You chose $t=1$ because more of the thick orange curve's width lies above the dotted line than below it, and the curve flattens towards the dash-dotted one. But the width of that curve isn't a count of vibrations. It shows which values occur, not how often. To choose $t$, you need to know how the modes share out the horizontal axis.

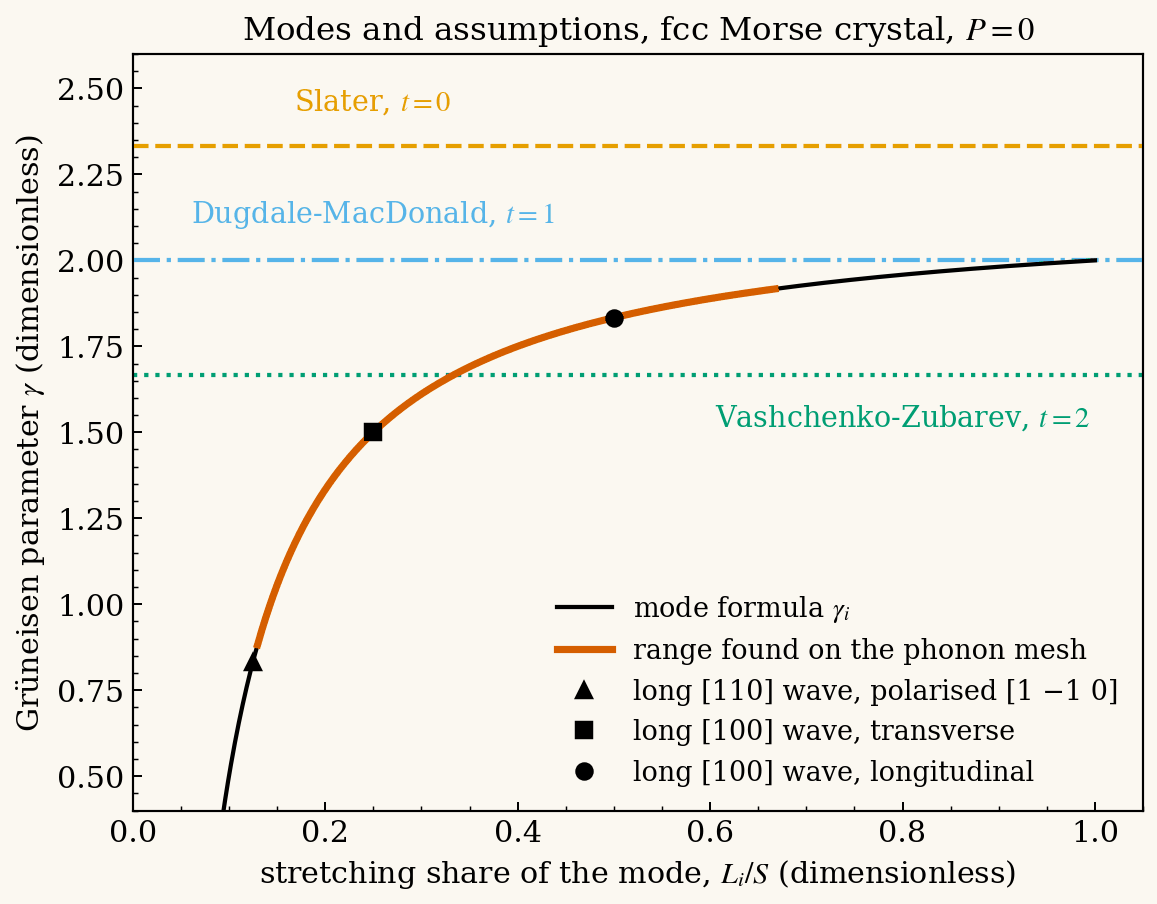

The three horizontal lines come from a shortcut. Calculate a crystal's energy at several volumes with the atoms at rest, and extract $B'$, the rate at which the bulk modulus grows with pressure. Then estimate how strongly vibration frequencies rise on compression, at zero pressure:

$$\gamma=\frac{B'}{2}-\frac16-\frac t3$$

Here $B'=5$, for a model crystal with springy bonds between nearest neighbours only, not a particular material.

The setting $t$ says how the push in squeezed bonds affects the vibrations. A squeezed bond resists stretching more stiffly, but it also pushes its atoms apart, which helps any sideways motion along. $t=1$ ignores that push. $t=2$ includes it as felt by one atom rattling among fixed neighbours. $t=0$ lets frequencies follow the resistance to uniform squeezing, where the push adds stiffness instead.

The solid curve needs no such guess, because it treats each mode of this model separately. Its horizontal coordinate, $L_i/S$, is the fraction of the neighbours' relative motion that stretches bonds rather than turning them. Matching the curve's formula to the one above gives each mode its own setting:

$$t_i=\frac12\left(1+\frac{1}{L_i/S}\right)$$

Try the circle: a share of 0.5 gives $t_i=1.5$, and it does sit midway between the $t=1$ and $t=2$ lines. Even pure stretching, at the far right, only brings $t_i$ down to 1, so no mode reaches the dashed line.

Now for the counting. Every wave direction and wavelength has three modes, with mutually perpendicular motions. Their stretching shares always add up to 1, so the average share is exactly one third. Go up from there to the curve and see which horizontal line you meet.

The average $\gamma$ can't lie above that line, because the curve bends downwards: a mode to the left loses more than an equally distant mode to the right gains. Check it with the long [100] waves, which have one longitudinal mode (the circle) and two transverse ones (both at the square). Read off the heights and count the square twice:

$$\frac{1.83+2(1.50)}{3}\approx1.61$$

Over all the waves calculated, the plain average is 1.57. That is the average that matters when the crystal is warm enough for every mode to hold equal energy. So, of the three settings, choose the one whose line you met at one third. In a real solid, longer-ranged or angle-dependent forces could change that choice.